# How zinc diffusion in GaAs responds when one condition is changed

**Question.** Zinc diffuses into GaAs at 650 °C. Nearly all of it sits on gallium sites as the acceptor $\mathrm{Zn_s^-}$, which does not move. A dilute interstitial form $\mathrm{Zn_i^+}$ carries the flux. At one depth the substitutional concentration is $C_s=$ 10¹⁹ cm⁻³. How does the effective diffusivity at that depth change in each of these cases?

1. $C_s$ is halved.
2. The interstitial carries charge $+2$ instead of $+1$.
3. A uniform, immobile acceptor is added at concentration $C_s$.
4. A uniform, immobile donor is added at concentration $C_s/2$.
5. The As₄ pressure is raised by a factor of 16.

Each change starts from the same reference state.

## The result to use

Let the interstitial charge be $+j$, in units of the elementary charge $q$. Exchange with the lattice by the kick-out reaction is

$$\mathrm{Zn_i^{j+}} \rightleftharpoons \mathrm{Zn_s^-}+\mathrm{I_{Ga}^0}+(j+1)\,h^+ .$$

Here $\mathrm{I_{Ga}^0}$ is a neutral gallium interstitial and $h^+$ a hole. The premises are local equilibrium, dilute species, Boltzmann statistics for holes, and a neutral native defect at its uniform equilibrium concentration. Mass action then gives

$$C_i=\kappa\,C_s\,p^{\,j+1},$$

where $p$ is the hole concentration and $\kappa$ is uniform at fixed temperature and arsenic pressure.

Let $N$ be the net concentration of uniform, immobile, ionised background acceptors; donors count as negative. For $p$ far above the intrinsic concentration and $jC_i\ll p$, neutrality reads

$$p=C_s+N .$$

Zero hole current fixes the built-in field, with $x$ pointing into the crystal:

$$E=\frac{k_BT}{q}\,\frac{d\ln p}{dx}.$$

The interstitial flux consists of diffusion and drift. With the Einstein relation it is

$$J=-D_i\frac{dC_i}{dx}+\frac{jqD_i}{k_BT}\,C_iE .$$

Inserting $C_i$ and $E$ gives

$$J=-D_iC_i\left[\frac{d\ln C_s}{dx}+(j+1)\frac{d\ln p}{dx}-j\,\frac{d\ln p}{dx}\right].$$

The charge $j$ cancels in the bracket, which leaves one hole gradient. Defining $D_\mathrm{eff}$ by $J=-D_\mathrm{eff}\,dC_s/dx$, one obtains

$$D_\mathrm{eff}=f\,D_i\frac{C_i}{C_s},\qquad f=1+\frac{C_s}{C_s+N}.$$

Without background doping, $N=0$ and $p=C_s$. Hence

$$C_i\propto C_s^{\,j+2},\qquad D_\mathrm{eff}=2D_i\frac{C_i}{C_s}\propto C_s^{\,j+1}.$$

The factor is 2 for every $j$. Omitting the field would give $j+2$ instead. When $dC_i/dC_s\ll1$, the storage of zinc in interstitial form can be dropped from the zinc balance, and $D_\mathrm{eff}$ is then the diffusivity in the diffusion equation for $C_s$.

## The reference state

Take $j=1$ and $N=0$. The model uses an assumed interstitial diffusivity $D_i=$ 10⁻⁷ cm²/s and an assumed ratio $C_i/C_s=$ 10⁻⁵ at the reference depth. Then

$$D_0=2D_i\frac{C_i}{C_s},$$

which gives $D_0=$ 2.00 × 10⁻¹² cm²/s. The slope $dC_i/dC_s=3C_i/C_s$ is 3.00 × 10⁻⁵, consistent with the dilute premise.

Let $C_s$ fall into the crystal with a local decay length of 100 nm, so that $d\ln C_s/dx$ is minus the inverse of this length. The field has magnitude 7.96 kV/cm and points back towards the surface. It therefore opposes the inward motion of the positive interstitials. In units of $D_iC_i/C_s$, diffusion contributes 3 to $D_\mathrm{eff}$ and drift contributes $-1$. Their sum is the factor 2.

## Predict first

**1. Half the zinc.** Fewer holes mean a smaller interstitial share, so $D_\mathrm{eff}$ falls. The field factor stays at 2, because $p$ still follows $C_s$ in proportion.

**2. Double charge.** Let the model species have the same $D_i$ and the same $C_i$ at the reference depth. Its concentration profile is steeper, which strengthens inward diffusion. Its drift towards the surface is also stronger. The two changes cancel, so $D_\mathrm{eff}$ at this depth stays the same. Its dependence on $C_s$ becomes steeper.

**3. Added acceptor.** Two effects compete. More holes raise the interstitial share, while the uniform background makes $\ln p$ vary less with depth and lowers $f$. For $j=1$ the product to follow is

$$p^2f=p^2\left(1+\frac{C_s}{p}\right)=p\,(p+C_s).$$

At fixed $C_s$ it rises with $p$. The share wins, and $D_\mathrm{eff}$ rises.

**4. Added donor.** The same product falls when $p$ falls. Thus $D_\mathrm{eff}$ drops, although $f$ increases.

**5. More arsenic.** Equilibrium with the vapour, treated as an ideal gas, is

$$\mathrm{GaAs(s)}\rightleftharpoons \mathrm{I_{Ga}^0}+\tfrac14\,\mathrm{As_4(g)} .$$

A higher As₄ pressure lowers the concentration of gallium interstitials. Kick-out equilibrium then shifts towards substitutional zinc, so $C_i$ and $D_\mathrm{eff}$ fall at fixed $C_s$. The field is unchanged.

## Then calculate

**1. Half the zinc.** For $j=1$, $D_\mathrm{eff}\propto C_s^2$. The ratio to the reference is

$$\frac{D_\mathrm{eff}}{D_0}=\left(\frac12\right)^2=\frac14 .$$

**2. Double charge.** At the reference depth the factor is $4-2=2$: diffusion contributes 4 and drift $-2$. The ratio is 1. If $C_s$ is then halved as a further step, $D_\mathrm{eff}\propto C_s^3$ gives $1/8$, compared with $1/4$ for the singly charged species.

**3. Added acceptor.** With $N=C_s$, the hole concentration doubles and $f=3/2$. Therefore

$$\frac{D_\mathrm{eff}}{D_0}=2^2\,\frac{3/2}{2}=3 .$$

For the same zinc profile, the built-in field at this depth is halved.

**4. Added donor.** With $N=-C_s/2$, the hole concentration halves and $f=3$. Therefore

$$\frac{D_\mathrm{eff}}{D_0}=\left(\frac12\right)^2\frac32=\frac38 .$$

For the same zinc profile, the built-in field at this depth is doubled.

Does the interstitial share outweigh the field factor at other background levels too? The plot shows $D_\mathrm{eff}$ and these two factors, each relative to the reference state, against $N/C_s$ for $j=1$ at fixed $C_s$, temperature and arsenic pressure. As $N$ increases, the field factor falls but the share rises more strongly, so $D_\mathrm{eff}$ rises over the whole range shown.

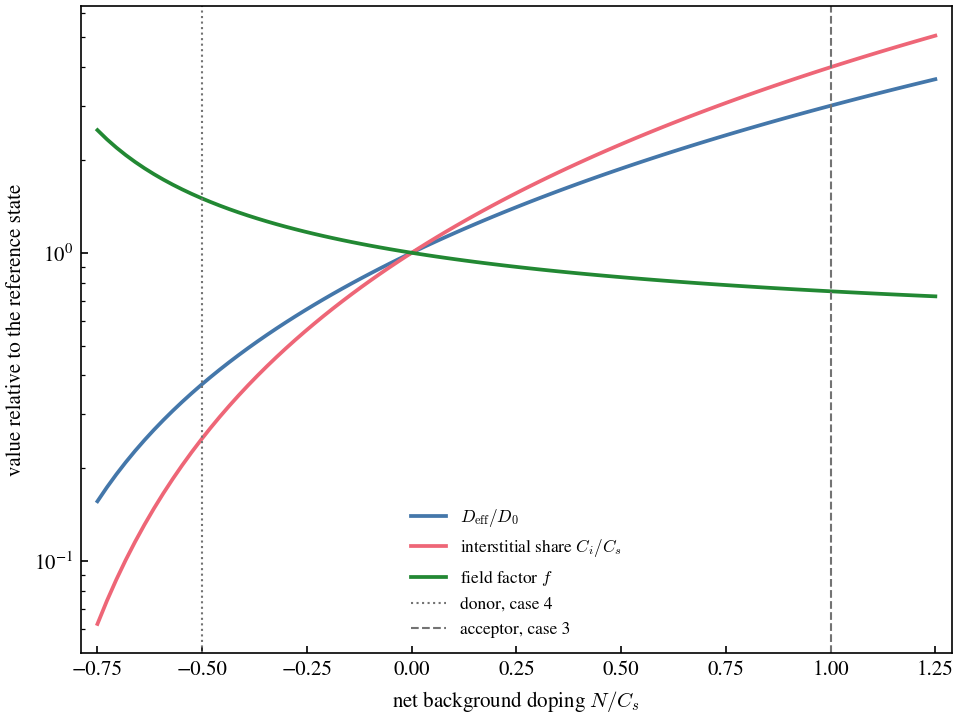

**5. More arsenic.** Mass action gives $\kappa\propto P_{\mathrm{As_4}}^{-1/4}$. The pressure factor of 16 multiplies $D_\mathrm{eff}$ by 0.500.

| Change | Field factor $f$ | $D_\mathrm{eff}/D_0$ | $D_\mathrm{eff}$ (cm²/s) |
|---|---:|---:|---:|
| Reference | 2 | 1 | 2.00 × 10⁻¹² |
| $C_s$ halved | 2 | 1/4 | 5.00 × 10⁻¹³ |
| Interstitial charge $+2$ | 2 | 1 | 2.00 × 10⁻¹² |
| Acceptor added, $N=C_s$ | 3/2 | 3 | 6.00 × 10⁻¹² |
| Donor added, $N=-C_s/2$ | 3 | 3/8 | 7.50 × 10⁻¹³ |
| As₄ pressure raised | 2 | 1/2 | 1.00 × 10⁻¹² |

The diffusivities in the last column belong to the model, since they rest on the assumed $D_i$ and $C_i/C_s$. The ratios do not depend on those two values within the stated premises.

The field factor alone does not give the sign of the response. In cases 3 and 4 it moves opposite to $D_\mathrm{eff}$, because the interstitial share changes by a larger factor. The factor 2 belongs to zinc that supplies the holes itself; a uniform background dopant changes it, whereas the interstitial charge does not.